# Specific surface from the Porod constant and the invariant: the sharp-interface assumption

## Statement

Let a two-phase medium have volume fraction $\phi$ of one phase, scattering-length-density contrast $\Delta\rho$ and interface area $s=S/V$ per total volume, pores included. If the interfaces are sharp, the small-angle intensity $I_0(q)$ obeys

$$
K\equiv\lim_{q\to\infty}q^4I_0=2\pi(\Delta\rho)^2s,\qquad
Q_0\equiv\int_0^\infty q^2I_0\,dq=2\pi^2(\Delta\rho)^2\phi(1-\phi),
$$

$$
s=\pi\phi(1-\phi)\,\frac{K}{Q_0}.
$$

A common factor in $K$ and $Q_0$ cancels, so neither the absolute intensity scale nor $\Delta\rho$ is needed. The fraction $\phi$ is.

Now let each interface be smeared by a Gaussian of standard deviation $\sigma$. Then:

1. The intensity becomes $I=I_0\,e^{-\sigma^2q^2}$, and $q^4I$ tends to zero instead of $K$.
2. The invariant $Q=\int_0^\infty q^2I\,dq$ falls below $Q_0$ by an amount linear in $\sigma$:

$$
\frac{Q}{Q_0}=1-\varepsilon+o(\sigma),\qquad
\varepsilon=\frac{s\,\sigma}{\sqrt\pi\,\phi(1-\phi)} .
$$

3. If $K$ is recovered as the limit of $q^4I\,e^{\sigma^2q^2}$, the sharp-interface formula gives $\tilde s=\pi\phi(1-\phi)K/Q=s(1+\varepsilon)+o(\sigma)$, which is too large. The first-order repair is

$$
s\simeq\frac{\pi\phi(1-\phi)K}{Q+\sqrt\pi\,K\sigma},
$$

in which the intensity scale still cancels.

For the model nanoporous gold film below, $\varepsilon$ is 6.77 percent.

## Conventions and premises

The wave number is $q=(4\pi/\lambda)\sin\theta$, with $2\theta$ the scattering angle. $I$ is the single-scattering cross section per solid angle and sample volume. The density $\rho$ is averaged over atomic distances, so $I$ excludes diffraction from the crystal lattice. The medium is statistically homogeneous and isotropic. With $C(r)=\langle\delta\rho(0)\,\delta\rho(\mathbf r)\rangle$ and $\delta\rho=\rho-\langle\rho\rangle$,

$$
I(q)=\frac{4\pi}{q}\int_0^\infty rC(r)\sin(qr)\,dr,\qquad
\int_0^\infty q^2I\,dq=2\pi^2C(0).
$$

The second relation is the inverse transform at $r=0$. The subscript 0 marks the sharp medium. It is assumed that $r^2C_0$ is integrable, and that $f=rC_0$ is smooth for $r>0$, with $f$, $f'$, $f''$ vanishing at infinity and $f'''$ integrable.

## Proof for sharp interfaces: where the assumption enters

**In the invariant.** A density with two values has variance $C_0(0)=(\Delta\rho)^2\phi(1-\phi)$. This gives $Q_0$.

**In the Porod constant.** A short segment of length $r$ and random direction crosses the interface with probability $sr\langle|\cos\alpha|\rangle=sr/2$ to first order in $r$, where $\alpha$ is its angle to the interface normal. A crossing changes the density by the full step $\Delta\rho$. Since $\langle[\rho(\mathbf r)-\rho(0)]^2\rangle=2C_0(0)-2C_0(r)$,

$$
C_0(r)=(\Delta\rho)^2\left[\phi(1-\phi)-\frac{s r}{4}+\dots\right].
$$

Hence $f(0)=0$ and $f''(0)=2C_0'(0)=-(\Delta\rho)^2s/2$. Three integrations by parts give

$$
\int_0^\infty f\sin(qr)\,dr=-\frac{1}{q^3}\left[f''(0)+\int_0^\infty f'''\cos(qr)\,dr\right].
$$

The last integral vanishes as $q\to\infty$ by the Riemann–Lebesgue lemma. Multiplication by $4\pi/q$ gives $K=2\pi(\Delta\rho)^2s$, and division by $Q_0$ gives the formula for $s$.

## Proof for diffuse interfaces

Replace the sharp density by its convolution with the normalized Gaussian

$$
g(\mathbf r)=(2\pi\sigma^2)^{-3/2}e^{-r^2/2\sigma^2}.
$$

A flat interface then has an error-function profile. The mean density, and with it $\phi$, is unchanged; $s$ remains the area of the sharp reference interface. The transform of $g$ is $e^{-\sigma^2q^2/2}$. The intensity contains its square, which proves $I=I_0e^{-\sigma^2q^2}$.

Write $F(q)=q^4I_0(q)$. This function is bounded and tends to $K$, so $q^4I=Fe^{-\sigma^2q^2}$ tends to zero. With $u=\sigma q$, the loss of invariant is

$$
Q_0-Q=\int_0^\infty F(q)\,\frac{1-e^{-\sigma^2q^2}}{q^2}\,dq
=\sigma\int_0^\infty F\!\left(\frac u\sigma\right)\frac{1-e^{-u^2}}{u^2}\,du .
$$

As $\sigma\to0$, dominated convergence permits $F\to K$ under the integral. The remaining integral equals $\sqrt\pi$, so

$$
Q_0-Q=\sqrt\pi\,K\sigma+o(\sigma).
$$

Division by $Q_0$ gives $\varepsilon$. Replacing $Q_0$ by $Q+\sqrt\pi K\sigma$ in the sharp formula gives the repair.

**Reading at finite $q$.** Suppose $q^4I(q)$ is inserted for $K$ without removing the exponential. Relative to the sharp medium read at the same $q$, the result changes by the factor

$$
R(q)=\frac{Q_0}{Q}\,e^{-\sigma^2q^2}.
$$

The smaller invariant raises the result and the damped tail lowers it. They cancel at

$$
q_c=\frac{\sqrt{\ln(Q_0/Q)}}{\sigma}\simeq\frac{\sqrt\varepsilon}{\sigma}.
$$

Below $q_c$ the surface is overestimated relative to the sharp reading; above $q_c$ it is underestimated.

## Size in a nanoporous gold film

Take a model of a dealloyed film, with gold ligaments and pores as the two phases. Its assumed solid fraction is $\phi=$ 0.3, its assumed correlation length is $a=$ 10 nm, and its assumed interface width is $\sigma=$ 0.3 nm. Its sharp reference medium is assumed to have $C_0(r)=(\Delta\rho)^2\phi(1-\phi)e^{-r/a}$. The initial slope gives

$$
s=\frac{4\phi(1-\phi)}{a},
$$

or 0.0840 nm$^{-1}$. The first correction is therefore

$$
\varepsilon=\frac{4\sigma}{\sqrt\pi\,a},
$$

which is 6.77 percent and does not depend on $\phi$ at fixed $a$.

This model also gives $Q$ without expansion. The variance after smearing is the average of $C_0$ over the convolution of $g$ with itself, a Gaussian of variance $2\sigma^2$ along each axis. With $r=2\sigma t$ and $b=\sigma/a$,

$$
\frac{Q}{Q_0}=\frac{4}{\sqrt\pi}\int_0^\infty t^2e^{-t^2-2bt}\,dt
=(1+2b^2)e^{b^2}\operatorname{erfc}b-\frac{2b}{\sqrt\pi}.
$$

The second form follows by completing the square. Its value is 0.9349. With $K$ recovered, the uncorrected surface $\tilde s$ is 0.08985 nm$^{-1}$, too large by 6.96 percent. The first-order repair returns 0.08378 nm$^{-1}$, within half a percent of the model's $s$.

The calculated surface, divided by the model's $s$, is plotted against the interface width $\sigma$ for $K$ recovered, with $\phi=$ 0.3 and $a=$ 10 nm held fixed. The uncorrected value rises almost linearly with $\sigma$, while the repaired one starts out flat and falls slightly below the exact value as the interfaces widen.

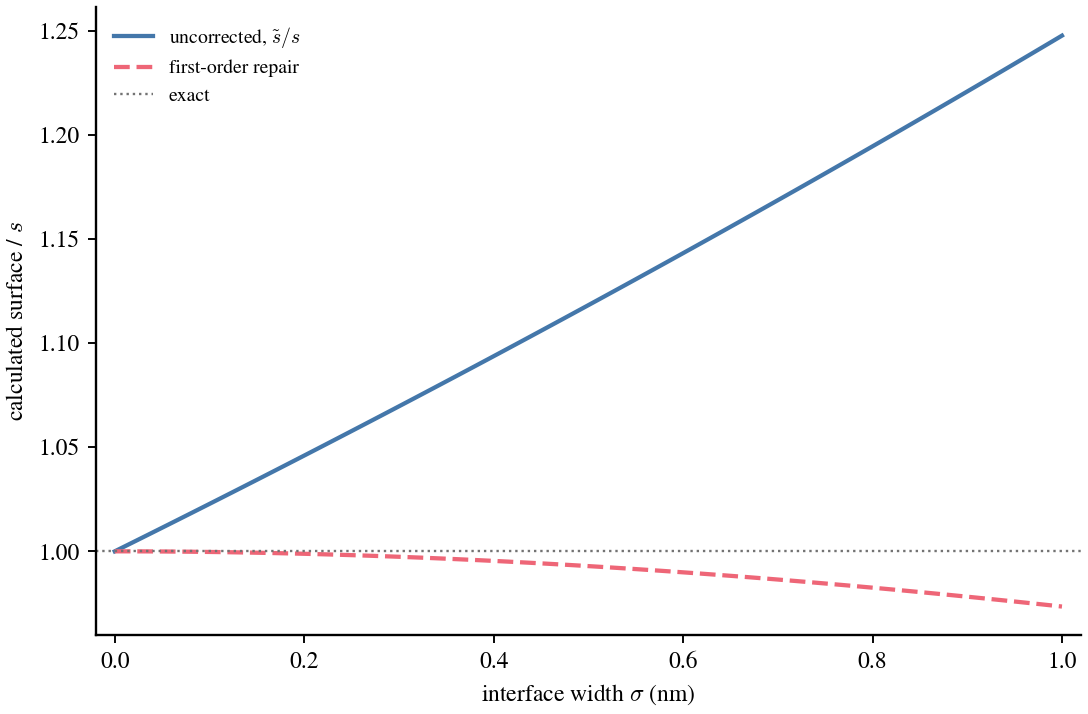

If the exponential is left in the data, the interface factor depends on the reading point:

| $q$ (nm$^{-1}$) | $e^{-\sigma^2q^2}$ | $R(q)$ |
|---:|---:|---:|
| 0.5 | 0.978 | 1.05 |
| 1 | 0.914 | 0.978 |
| 2 | 0.698 | 0.746 |

The sign changes at $q_c=$ 0.865 nm$^{-1}$; the leading expression $\sqrt\varepsilon/\sigma$ gives 0.867 nm$^{-1}$. A reading near $q_c$ hides the interface width through cancellation. Where $F$ can be replaced by $K$, a plot of $\ln(q^4I)$ against $q^2$ has slope $-\sigma^2$ and intercept $\ln K$. It thus gives $\sigma$ and $K$, which the repair requires besides $Q$ and $\phi$.